# The spin-orbit mean-field operator and its exchange factor 3/2

## Operator, conventions and claim

I want to replace the two-electron spin-orbit interaction by a one-electron operator that depends on a density matrix. I use atomic units, with $\alpha$ the fine-structure constant, an electron $g$-factor of 2, and a fixed point nucleus of charge $Z$ at the origin. My premise is the spin-orbit part of the Breit–Pauli Hamiltonian,

$$H_{\rm SO}=\sum_i \mathbf h(i)\cdot\mathbf s_i+\sum_{i\ne j}\mathbf g(i,j)\cdot(\mathbf s_i+2\mathbf s_j), \tag{1}$$

$$\mathbf h(1)=\frac{\alpha^2Z}{2}\frac{\mathbf l_1}{r_1^3},\qquad \mathbf g(1,2)=-\frac{\alpha^2}{2}\frac{\mathbf r_{12}\times\mathbf p_1}{r_{12}^3}. \tag{2}$$

Here $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, and the double sum runs over ordered pairs. Its term in $\mathbf s_i$ is the spin-same-orbit interaction, and its term in $2\mathbf s_j$ is the spin-other-orbit interaction.

For orthonormal spatial orbitals $\phi_p$, I put electron 1 in the left pair of an integral and conjugate the first orbital of each pair. Since $\nabla_1 r_{12}^{-1}=-\mathbf r_{12}/r_{12}^3$,

$$(pq|\mathbf g|rs)=\frac{\alpha^2}{2}\int\phi_p^*\,(\nabla V_{rs}\times\mathbf p)\,\phi_q\,d^3r,\qquad V_{rs}(\mathbf r)=\int\frac{\phi_r^*(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{3}$$

The momentum acts on the left pair, so I must keep the order of the two pairs. The curl of a gradient vanishes, and integration by parts therefore gives

$$(pq|\mathbf g|rs)^*=(qp|\mathbf g|sr),\qquad (pq|\mathbf g|rs)=-(qp|\mathbf g|rs)\quad\text{for real }\phi_p,\phi_q. \tag{4}$$

A spin-averaged density is one for which

$$\langle a^\dagger_{p\sigma}a_{q\tau}\rangle=\tfrac12D_{pq}\,\delta_{\sigma\tau}, \tag{5}$$

where $a^\dagger_{p\sigma}$ creates an electron of spin $\sigma$ in $\phi_p$. The matrix $D$ is Hermitian. It is diagonal in the natural orbitals, with occupations $0\le n_k\le2$. I call $D$ *current-free* if it is symmetric in a basis of real orbitals, because the current density $\mathrm{Im}\sum D_{rs}\phi_r^*\nabla\phi_s$ then vanishes.

Both routes will give $H_{\rm MF}=\sum_i\mathbf f(i)\cdot\mathbf s_i$ with

$$\mathbf f_{pq}=\mathbf h_{pq}+\sum_{rs}D_{rs}\Big[(pq|\mathbf g|rs)+2(rs|\mathbf g|pq)-\tfrac32(ps|\mathbf g|rq)-\tfrac32(rq|\mathbf g|ps)\Big]. \tag{6}$$

For real orbitals and a current-free $D$, the second term in the bracket is antisymmetric in $r,s$ by (4) and sums to zero. The symmetry of $D$ also lets me interchange $r$ and $s$ in the exchange terms, which leaves the spin-orbit mean-field operator

$$\boxed{\mathbf f_{pq}=\mathbf h_{pq}+\sum_{rs}D_{rs}\Big[(pq|\mathbf g|rs)-\tfrac32(pr|\mathbf g|sq)-\tfrac32(sq|\mathbf g|pr)\Big].} \tag{7}$$

## Route 1: Wick's theorem in Fock space

I label spin-orbitals by $P=p\sigma$, $Q=q\tau$, $R=r\lambda$ and $S=s\mu$. The two-electron part of (1) is

$$H_2=\sum_{PQRS}(pq|\mathbf g|rs)\cdot\big(\mathbf s_{\sigma\tau}\delta_{\lambda\mu}+2\,\delta_{\sigma\tau}\mathbf s_{\lambda\mu}\big)\,a_P^\dagger a_R^\dagger a_Sa_Q. \tag{8}$$

There is no prefactor $\tfrac12$, because (1) counts ordered pairs. With

$$\mathbf T_{pq}=\sum_{\sigma\tau}\mathbf s_{\sigma\tau}\,a^\dagger_{p\sigma}a_{q\tau},$$

the operator I am looking for reads $H_{\rm MF}=\sum_{pq}\mathbf f_{pq}\cdot\mathbf T_{pq}$.

As reference I take the ensemble in which each natural spin-orbital is filled independently with probability $n_k/2$. Wick's theorem holds for this ensemble, with the contraction $\gamma_{PQ}=\langle a_P^\dagger a_Q\rangle$ given by (5). Writing colons for normal ordering with respect to it, I have the operator identity

$$\begin{aligned}a_P^\dagger a_R^\dagger a_Sa_Q={}&:\!a_P^\dagger a_R^\dagger a_Sa_Q\!:+\,\gamma_{RS}\,a_P^\dagger a_Q+\gamma_{PQ}\,a_R^\dagger a_S\\&-\gamma_{RQ}\,a_P^\dagger a_S-\gamma_{PS}\,a_R^\dagger a_Q-(\gamma_{PQ}\gamma_{RS}-\gamma_{PS}\gamma_{RQ}).\end{aligned} \tag{9}$$

The constant contributes nothing to (8), since each of its spin sums contains $\mathrm{tr}\,\mathbf s=0$. Four single contractions remain. In each spin sum below I write the same-orbit part first and the other-orbit part second.

**Direct contraction on electron 2.** The factor $\gamma_{RS}$ sets $\lambda=\mu$:

$$\tfrac12\sum_\lambda\big(\mathbf s_{\sigma\tau}+2\delta_{\sigma\tau}\mathbf s_{\lambda\lambda}\big)=(1+0)\,\mathbf s_{\sigma\tau}.$$

The contribution is $\sum D_{rs}(pq|\mathbf g|rs)\cdot\mathbf T_{pq}$. The other-orbit part drops out because the averaged electron has no net spin.

**Direct contraction on electron 1.** The factor $\gamma_{PQ}$ sets $\sigma=\tau$:

$$\tfrac12\sum_\sigma\big(\mathbf s_{\sigma\sigma}\delta_{\lambda\mu}+2\mathbf s_{\lambda\mu}\big)=(0+2)\,\mathbf s_{\lambda\mu}.$$

The contribution is $2\sum D_{pq}(pq|\mathbf g|rs)\cdot\mathbf T_{rs}$. Here the momentum acts on the averaged electron, so this term couples a spin to the orbital current of the density.

**First exchange contraction.** The factor $-\gamma_{RQ}$ sets $\lambda=\tau$:

$$-\tfrac12\sum_\tau\big(\mathbf s_{\sigma\tau}\delta_{\tau\mu}+2\delta_{\sigma\tau}\mathbf s_{\tau\mu}\big)=-\big(\tfrac12+1\big)\,\mathbf s_{\sigma\mu}.$$

The contribution is $-\tfrac32\sum D_{rq}(pq|\mathbf g|rs)\cdot\mathbf T_{ps}$. The spin sum is now a matrix product instead of a trace, and the product of $\mathbf s$ with the unit matrix is $\mathbf s$ in either order. Both interactions therefore survive.

**Second exchange contraction.** The factor $-\gamma_{PS}$ sets $\sigma=\mu$:

$$-\tfrac12\sum_\sigma\big(\mathbf s_{\sigma\tau}\delta_{\lambda\sigma}+2\delta_{\sigma\tau}\mathbf s_{\lambda\sigma}\big)=-\big(\tfrac12+1\big)\,\mathbf s_{\lambda\tau}.$$

The contribution is $-\tfrac32\sum D_{ps}(pq|\mathbf g|rs)\cdot\mathbf T_{rq}$.

I rename the summation indices so that each contribution multiplies $D_{rs}\mathbf T_{pq}$. This takes $(pq)\leftrightarrow(rs)$ in the second, $q\leftrightarrow s$ in the third and $p\leftrightarrow r$ in the fourth. The weights are then:

| Integral | Same-orbit | Other-orbit | Sum |
|---|---|---|---|
| $(pq\vert\mathbf g\vert rs)$ | $1$ | $0$ | $1$ |
| $(rs\vert\mathbf g\vert pq)$ | $0$ | $2$ | $2$ |
| $(ps\vert\mathbf g\vert rq)$ | $-1/2$ | $-1$ | $-3/2$ |
| $(rq\vert\mathbf g\vert ps)$ | $-1/2$ | $-1$ | $-3/2$ |

Adding the nuclear term gives (6), together with the decomposition

$$H_{\rm SO}=H_{\rm MF}+H_{\rm rem}, \tag{10}$$

where $H_{\rm rem}$ is (8) with its operator string normal ordered. For a current-free density the second row of the table sums to zero. The direct part then comes from spin-same-orbit alone, and spin-other-orbit enters through exchange, where it turns $\tfrac12$ into $\tfrac32$.

## Route 2: singlet and triplet pairs

This time I work with wave functions and define the mean field by its matrix elements. I use the natural orbitals and take a determinant $\Phi$ of spectator electrons in which the spin-orbitals $P$ and $Q$ are empty. I add one electron, in $Q$ for the ket and in $P$ for the bra, placing it first in both determinants. For $P=Q$ I subtract the spectators' own energy $\langle\Phi|H_{\rm SO}|\Phi\rangle$. The Slater–Condon rules give

$$\langle P|\mathbf h\cdot\mathbf s|Q\rangle+\sum_{k\lambda\in\Phi}\langle P,k\lambda|W|Q,k\lambda\rangle, \tag{11}$$

where $|Q,k\lambda\rangle$ is a two-electron determinant and $W$ is the interaction of one unordered pair.

I average (11) over spectators, giving each available spin-orbital the probability $n_k/2$. A term with $k\lambda$ equal to $P$ or $Q$ is zero, because its pair determinant vanishes. The averaged sum can therefore run over all spin-orbitals.

To follow the other-orbit part separately I replace its coefficient 2 by $w$. With $\mathbf S=\mathbf s_1+\mathbf s_2$, $\boldsymbol\Delta=\mathbf s_1-\mathbf s_2$ and $\mathbf G_\pm=\mathbf g(1,2)\pm\mathbf g(2,1)$,

$$\begin{aligned}W&=\mathbf g(1,2)\cdot(\mathbf s_1+w\mathbf s_2)+\mathbf g(2,1)\cdot(\mathbf s_2+w\mathbf s_1)\\&=\frac{1+w}{2}\,\mathbf G_+\cdot\mathbf S+\frac{1-w}{2}\,\mathbf G_-\cdot\boldsymbol\Delta.\end{aligned} \tag{12}$$

The first term is even under interchange of the spatial coordinates and acts within the triplet. The second is odd and connects the triplet with the singlet.

Both $\mathbf S$ and $\boldsymbol\Delta$ are vectors under spin rotations, and the spectator average is invariant under those rotations. By the Wigner–Eckart theorem, each averages to a multiple of the added electron's spin $\mathbf s$. The result thus has the form $\mathbf f\cdot\mathbf s$, and it suffices to calculate $\langle p{\uparrow}|\mathbf f\cdot\mathbf s|q{\uparrow}\rangle=\tfrac12f^z_{pq}$. The $x$ and $y$ parts of (12) change the pair's spin projection and do not contribute to this element.

I introduce the spatial functions $|qk;\pm\rangle=(\phi_q\phi_k\pm\phi_k\phi_q)/\sqrt2$, with electron 1 in the first factor. The triplet spin functions I need are $\chi_1={\uparrow\uparrow}$ and $\chi_0=({\uparrow\downarrow}+{\downarrow\uparrow})/\sqrt2$, and the singlet is $\chi_{\rm s}=({\uparrow\downarrow}-{\downarrow\uparrow})/\sqrt2$. The pair determinants become

$$|q{\uparrow},k{\uparrow}\rangle=|qk;-\rangle\chi_1,\qquad |q{\uparrow},k{\downarrow}\rangle=\frac{|qk;-\rangle\chi_0+|qk;+\rangle\chi_{\rm s}}{\sqrt2}.$$

Four spatial integrals occur:

$$J=(pq|g_z|kk),\quad J'=(kk|g_z|pq),\quad K=(pk|g_z|kq),\quad K'=(kq|g_z|pk).$$

Expanding the pair functions and using the interchange symmetry of $\mathbf G_\pm$, I get

$$\langle pk;-|G_+^z|qk;-\rangle=J+J'-K-K',$$

$$\langle pk;\mp|G_-^z|qk;\pm\rangle=(J-J')\pm(K-K').$$

**Parallel spectator.** Since $S_z\chi_1=\chi_1$ and $\Delta_z\chi_1=0$, the first term of (12) supplies the whole element:

$$M_{\uparrow\uparrow}=\frac{1+w}{2}\,(J+J'-K-K'). \tag{13}$$

**Antiparallel spectator.** Now $S_z$ annihilates both spin functions, while $\Delta_z$ interchanges $\chi_0$ and $\chi_{\rm s}$. The two singlet–triplet cross terms each have weight $\tfrac12$, and their exchange integrals cancel:

$$M_{\uparrow\downarrow}=\frac{1-w}{2}\,(J-J'). \tag{14}$$

The averaged element is $\tfrac12f^z_{pq}=\tfrac12h^z_{pq}+\sum_k\tfrac12n_k(M_{\uparrow\uparrow}+M_{\uparrow\downarrow})$, so

$$f^z_{pq}=h^z_{pq}+\sum_kn_k\Big[J+wJ'-\frac{1+w}{2}(K+K')\Big]. \tag{15}$$

The quantization axis was arbitrary, so the same formula holds for the other two components. I return to a general basis through $\sum_kn_k\phi_k^*(\mathbf r)\phi_k(\mathbf r')=\sum_{rs}D_{rs}\phi_r^*(\mathbf r)\phi_s(\mathbf r')$. At $w=2$ this turns (15) into (6), and hence into (7) for a current-free density.

The weight of $J$ is independent of $w$, which identifies it as a same-orbit term. The exchange weight is the coefficient of the total pair spin in (12). It is $\tfrac12$ without the other-orbit interaction and $\tfrac32$ with it.

## What each route assumes

**Both routes** take the operator (1), one orthonormal orbital set for bra and ket, and a density of the form (5). The step from (6) to (7) requires in addition that the density be current-free. Spin averaging does not imply this: an orbital of definite nonzero $m$, filled equally with both spins, satisfies (5) and carries a current.

**Route 1** makes no assumption about the state on which the operator acts, since (10) is an identity for any admissible $D$. Its approximation is to discard $H_{\rm rem}$. In the reference ensemble, $\langle H_{\rm rem}O\rangle=0$ for every one-electron operator $O$, because the four normal-ordered operators cannot all be contracted with the two in $O$. For any other state, the error in the first-order energy is the expectation value of $H_{\rm rem}$ in that state.

**Route 2** treats determinants that differ in at most one spin-orbital. It sets to zero the elements between determinants that differ in two, as any one-electron operator does. It also assumes that a spectator has either spin with equal probability, whatever the spin and orbital of the added electron.

For one electron outside closed shells, that last assumption is satisfied by a single determinant $\Phi$, with every $n_k$ equal to 0 or 2. This $\Phi$ is a singlet and has no first-order spin-orbit energy. Equation (11) then shows that $H_{\rm MF}$ and $H_{\rm SO}$ have the same matrix elements among all such states with a common core.

## Where the assumptions break: 1s2p ³P of Li⁺

I describe the term by a single configuration, with $c$ the 1s orbital and $v$ the 2p orbital of $m=+1$. Within the term, the Wigner–Eckart theorem reduces $H_{\rm SO}$ to $A\,\mathbf L\cdot\mathbf S$. The determinant $|c{\uparrow},v{\uparrow}\rangle$ has $M_L=M_S=1$ and $\mathbf L\cdot\mathbf S=1$, so its expectation value is the first-order constant $A$.

I set $p=q=v$ and $k=c$ in the four integrals. Equation (4) gives $J'=0$ and $K'=K^*$, and $K$ turns out below to be real. From (13) at $w=2$,

$$A=\tfrac12h^z_{vv}+\tfrac32(J-2K). \tag{16}$$

For the mean field I take the spin-averaged 1s electron, $n_c=1$, which is current-free. The matrix (7) is Hermitian and purely imaginary in real orbitals, so $f^z_{cc}=0$. Equation (15) gives

$$A_{\rm MF}=\tfrac12\big(f^z_{vv}+f^z_{cc}\big)=\tfrac12h^z_{vv}+\tfrac12(J-3K). \tag{17}$$

To evaluate these I assume hydrogenic orbitals $\phi_c=R_cY_{00}$ and $\phi_v=R_vY_{11}$, with

$$R_c=2a^{3/2}e^{-ar},\qquad R_v=\frac{b^{5/2}}{\sqrt{24}}\,r\,e^{-br/2}.$$

I abbreviate $\xi=b/(2a+b)$ and $u=\tfrac12\alpha^2\langle r^{-3}\rangle_v=\alpha^2b^3/48$, so that $h^z_{vv}=Zu$.

**Direct integral.** Gauss's law gives $\nabla V_{cc}=-N(r)\,\mathbf r/r^3$, where $N(r)=1-e^{-2ar}(1+2ar+2a^2r^2)$ is the 1s population inside radius $r$. Then (3) yields

$$J=-\frac{\alpha^2}{2}\int_0^\infty R_v^2\,N\,\frac{dr}{r}=-u\,\eta_J,\qquad \eta_J=(1-\xi)^3(1+3\xi).$$

**Exchange integral.** The radial product is $R_cR_v=Cre^{-\kappa r}$, with $\kappa=a+b/2$ and $C^2=a^3b^5/6$. The multipole expansion of the Coulomb kernel gives $V_{cv}=\tfrac13\sqrt{4\pi}\,y(r)Y_{11}$, where, with $t=\kappa r$,

$$y=\int_0^\infty R_cR_v\frac{r_<}{r_>^2}\,r'^2dr'=\frac{3C}{\kappa^3}\left[\frac{8}{t^2}\Big(1-e^{-t}\big(1+t+\tfrac12t^2\big)\Big)-te^{-t}\right].$$

Here $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. Because $\phi_c$ is spherical, $(\nabla V_{cv}\times\mathbf p)_z\phi_c=-r^{-1}(d\phi_c/dr)\,l_zV_{cv}$, and $l_zV_{cv}=V_{cv}$. Therefore

$$K=-\frac{\alpha^2}{6}\int_0^\infty R_v\frac{dR_c}{dr}\,y\,r\,dr=\frac{\alpha^2a}{6}\,\frac{15C^2}{8\kappa^6}=u\,\eta_K,\qquad \eta_K=10\,\xi^2(1-\xi)^4.$$

The two constants are

$$A=\frac u2\,(Z-3\eta_J-6\eta_K),\qquad A_{\rm MF}=\frac u2\,(Z-\eta_J-3\eta_K). \tag{18}$$

For a 1s orbital much more compact than the 2p orbital, $\xi\to0$, the brackets tend to $Z-3$ and $Z-1$. At the nuclear charge of lithium the full constant vanishes in this limit, whereas the mean field retains two thirds of the nuclear term.

For finite orbital sizes I take $Z$ = 3 and the assumed model parameters $a$ = 3 and $b$ = 2, which represent an unscreened 1s electron and a 2p electron screened by one unit of charge. They give $\eta_J$ = 0.738, $\eta_K$ = 0.198 and, as a wavenumber, $u$ = 1.95 cm⁻¹.

| Contribution (cm⁻¹) | Full operator | Mean field |
|---|---|---|
| Nuclear | 2.922 | 2.922 |
| Direct | -2.157 | -0.719 |
| Exchange | -1.156 | -0.578 |
| Total | -0.391 | 1.625 |

In this model the two constants have opposite signs, and the error is larger in magnitude than either of them. Changing the 1s occupation cannot repair it. Matching (16) would require $n_c(J-3K)=3J-6K$, or $n_c=2+\eta_J/(\eta_J+3\eta_K)$ = 2.55, which exceeds the Pauli limit of 2.

To compare the full constant with its mean-field value at other orbital sizes, I plot both expressions (18) in units of $u$ against $\xi$ at fixed $Z$ = 3, with points marking the model value $\xi$ = 0.25. The mean-field constant is positive and lies above the full one throughout the range shown. The full constant starts from zero in the limit of a compact 1s orbital and stays negative up to $\xi$ = 0.35, so the wrong sign of the mean field is not peculiar to my choice of $a$ and $b$.

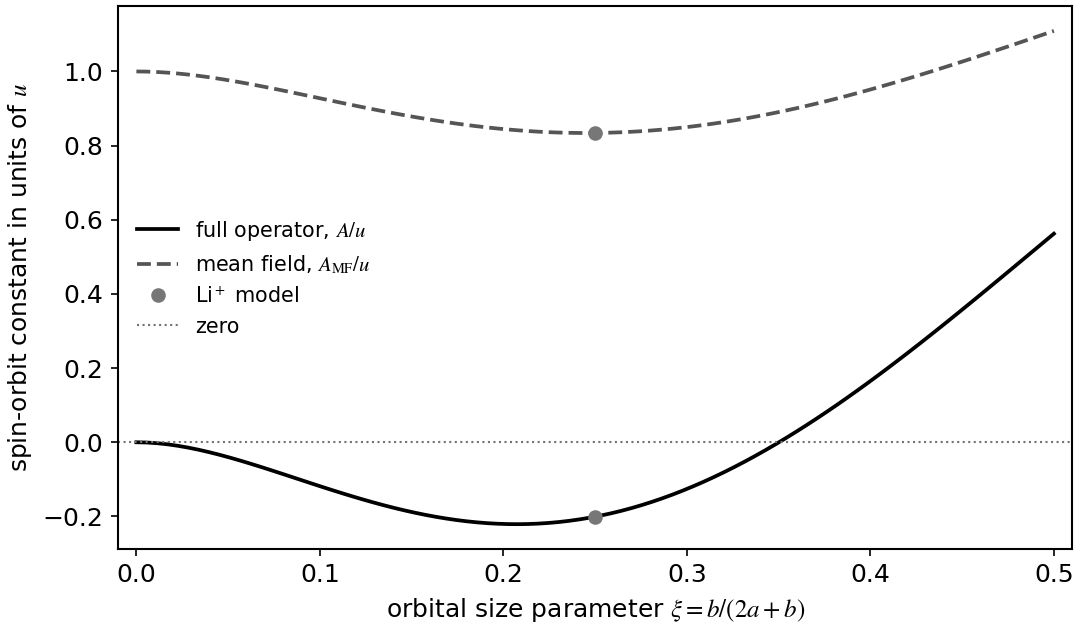

Subtracting (17) from (16) isolates the error without using the radial forms:

$$A-A_{\rm MF}=J-\tfrac32K=\tfrac12\big(M_{\uparrow\uparrow}-M_{\uparrow\downarrow}\big). \tag{19}$$

Its value in the model is −2.02 cm⁻¹. In terms of route 2, I gave the 1s spectator equal chances of being parallel and antiparallel to the 2p spin, while in this triplet state it is parallel with certainty.

In terms of route 1, (19) is the expectation value of $H_{\rm rem}$. To identify it, I insert the state's own spin-averaged density, $n_c=n_v=1$, into the general form (6). The element $f^z_{vv}$ is unchanged, because the four self-interaction integrals coincide and their weights add to $1+2-\tfrac32-\tfrac32=0$. The 1s electron, however, acquires $f^z_{cc}=2J-3K$, and half of this is the missing amount (19).

The lost energy is thus the direct and exchange coupling of the 1s spin to the orbital motion of the 2p electron. This coupling reverses sign between $M_L=1$ and $M_L=-1$, so no single value of $f^z_{cc}$ represents it across the term, and the current-free operator (7) sets it to zero.